# Weak birefringence in the tilt formula of a Lyot plate

The retardance of a uniaxial plate with its axis in the surface changes at small tilt as $\cos 2\varphi$, provided the birefringence is weak. I want to know what this proviso hides in a wide-field calcite element of a Lyot filter, where two crossed halves are meant to cancel exactly that $\cos 2\varphi$.

## Conventions and the full formula

The plate is lossless and non-magnetic, has thickness $d$ and parallel faces, and stands in a medium of index 1. The optic axis is along $x$ and the surface normal along $z$. Light of vacuum wavelength $\lambda$ arrives at angle $\theta$ to the normal, with its plane of incidence at azimuth $\varphi$ from the axis. I write $s=\sin\theta$ and $k_0=2\pi/\lambda$, and count a single pass without multiple reflections.

Both waves in the crystal keep the tangential wavevector $k_0 s(\cos\varphi,\sin\varphi)$. Their phase difference across the plate is therefore $\delta=(k_{z,e}-k_{z,o})d$. The extraordinary wave obeys

$$\frac{k_x^2}{n_o^2}+\frac{k_y^2+k_z^2}{n_e^2}=k_0^2,$$

and the ordinary one $k_x^2+k_y^2+k_z^2=n_o^2k_0^2$. Solving each for $k_z$ gives

$$\delta=\frac{2\pi d}{\lambda}\left[n_e\sqrt{1-\frac{s^2\cos^2\varphi}{n_o^2}-\frac{s^2\sin^2\varphi}{n_e^2}}-n_o\sqrt{1-\frac{s^2}{n_o^2}}\right].$$

At normal incidence this is $\delta_0=2\pi d\,\Delta/\lambda$ with $\Delta=n_e-n_o$. It is negative for $n_e<n_o$, so I follow the ratio $\delta/\delta_0$ and the order $N_0=|\delta_0|/2\pi$.

## Where the assumption enters

I expand both roots to second order in $s$, with no condition on $\Delta$ yet:

$$\frac{\delta}{\delta_0}=1-\frac{s^2}{2}\left[\frac{\cos^2\varphi}{n_o^2}-\frac{\sin^2\varphi}{n_on_e}\right].$$

The assumption comes in now. If I set both $n_o^2$ and $n_on_e$ equal to one $n^2$, the bracket collapses to $\cos2\varphi/n^2$. With $s\approx\theta$ this is

$$\frac{\delta}{\delta_0}\approx1-\frac{\theta^2\cos2\varphi}{2n^2}.$$

In the coordinates $X=s\cos\varphi$, $Y=s\sin\varphi$ the lines of equal retardance are the hyperbolas $X^2-Y^2=\text{const}$. The change counted in orders is $N_0$ times the change of the ratio, so at fixed indices and tilt it grows in proportion to the order of the plate.

## The first correction

I keep the two denominators apart. Let $\bar n=(n_o+n_e)/2$ and $\beta=\Delta/\bar n$, so that $n_o=\bar n(1-\beta/2)$ and $n_e=\bar n(1+\beta/2)$. To first order in $\beta$,

$$\frac1{n_o^2}\approx\frac{1+\beta}{\bar n^2},\qquad \frac1{n_on_e}\approx\frac1{\bar n^2}.$$

The product $n_on_e$ has no linear term, so the whole correction sits on the $\cos^2\varphi$ part:

$$\frac{\delta}{\delta_0}\approx1-\frac{s^2}{2\bar n^2}\left[\cos2\varphi+\beta\cos^2\varphi\right].$$

For a single plate this is a modest repair. Relative to the leading term it is $\beta$ at $\varphi=0$ and zero at $\varphi=\pi/2$. The isochromates stay hyperbolas, but their asymptotes move from $\tan\varphi=\pm1$ to $\tan\varphi=\pm\sqrt{n_e/n_o}$, as the bracket before the approximation shows.

The part that matters to me appears on writing $\cos^2\varphi=(1+\cos2\varphi)/2$. The correction contains a term $\beta/2$ that does not depend on azimuth.

## Why the wide-field element exposes it

I now cut the plate into halves of thickness $d/2$ and turn the axis of the second by $\pi/2$ about the normal. Between them I put an ideal half-wave plate that exchanges the two polarisations for every ray and adds no other phase difference. The wave that was extraordinary in the first half is then extraordinary in the second, so the two retardances add:

$$\delta_w(\varphi)=\tfrac12\left[\delta(\varphi)+\delta(\varphi-\pi/2)\right].$$

The $\cos2\varphi$ terms cancel. To second order in $s$, with no expansion in $\beta$, what is left is

$$\frac{\delta_w}{\delta_0}=1-\frac{s^2(n_e-n_o)}{4n_o^2n_e}\approx1-\frac{\beta s^2}{4\bar n^2}.$$

So the weak-birefringence formula predicts no quadratic tilt error here, and the first correction gives the quadratic error to first order in $\beta$. The isochromates become circles. Since $N_0=d|\Delta|/\lambda$, the error in orders at fixed $d$, $\lambda$ and $\bar n$ goes as $\Delta^2$ to leading order in $\Delta$.

With the leading term gone, I have to check that the next power of the angle does not compete. To first order in $\Delta$, but at any $s<n$, the full formula gives

$$\frac{\delta}{\delta_0}=\frac{1-s^2\cos^2\varphi/n^2}{\sqrt{1-s^2/n^2}}.$$

Averaged over the two halves, this starts as $1+s^4/(8n^4)$. That is the residue which weak birefringence would leave.

## Size in the filter element

I model the crystal by assumed indices $n_o=$ 1.65 and $n_e=$ 1.50; the numbers below belong to this model. The total thickness is 12 mm and the wavelength 600 nm, which makes $N_0=$ 3000. The edge of the field is at $\theta=$ 5° in air, and $\beta=$ −0.0952.

Change of $|\delta|/2\pi$ from the centre to the edge of the field, in orders:

| | single plate, $\varphi=0$ | single plate, $\varphi=\pi/2$ | split element, $\varphi=0$ |
|---|---|---|---|
| weak birefringence, order $s^2$ | −4.59 | 4.59 | 0 |
| first correction in $\beta$ | 0.437 | 0 | 0.219 |
| sum | −4.16 | 4.59 | 0.219 |
| full formula | −4.19 | 4.61 | 0.213 |

In the single plate at $\varphi=0$, the correction removes about a tenth of the leading change. In the split element it supplies the change, and it agrees with the full formula to within a twentieth. The quartic residue is 0.00352 orders, less than a fiftieth of the first correction, so at this field angle the finite birefringence sets the error.

How much of the split element's tilt error does each approximation capture across the field? The plot shows the change in orders against $\theta$, with $n_o=$ 1.65, $n_e=$ 1.50, a total thickness of 12 mm and a wavelength of 600 nm held fixed. The first correction stays close to the full formula out to the edge, while the quartic residue of weak birefringence remains near zero.

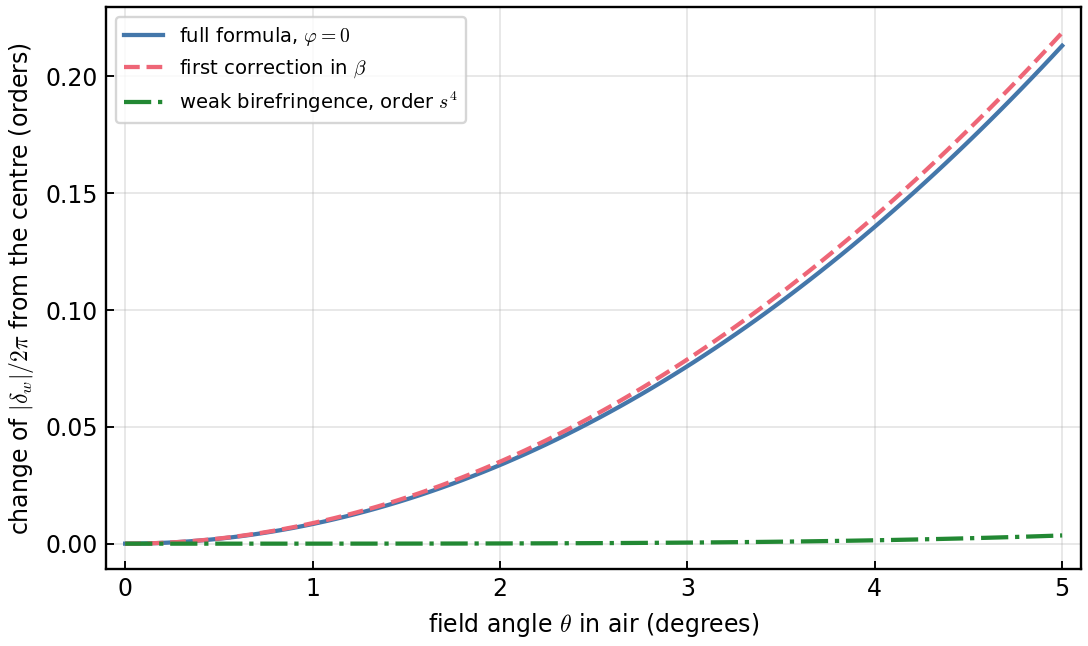

To see what this does to the filter, I place the split element between parallel polarisers at $\pi/4$ to its axes. I treat the modes as polarised along and across the axes for every ray, with equal transmission. The transmitted fraction is then $\cos^2(\delta_w/2)$. The order at the centre is an integer, so the centre transmits fully. At the edge the full formula gives 0.615, whereas the quadratic weak-birefringence formula gives 1.

The same expressions fix the usable field. For a tolerated change of 0.1 order, the leading term limits the single plate to 0.737° along its worst azimuths, and the first correction limits the split element to 3.38°. The ratio of the two values of $\sin\theta$ is $\sqrt{2/|\beta|}=$ 4.58, independent of thickness and tolerance within these quadratic formulas.

My conclusion for the notebook: in a single plate, the first correction to weak birefringence is at most a fraction $|\beta|$ of the largest value that the leading tilt term takes over azimuth. In the split element the assumption of weak birefringence deletes the quadratic tilt error altogether, so there I keep $n_o$ and $n_e$ distinct from the start.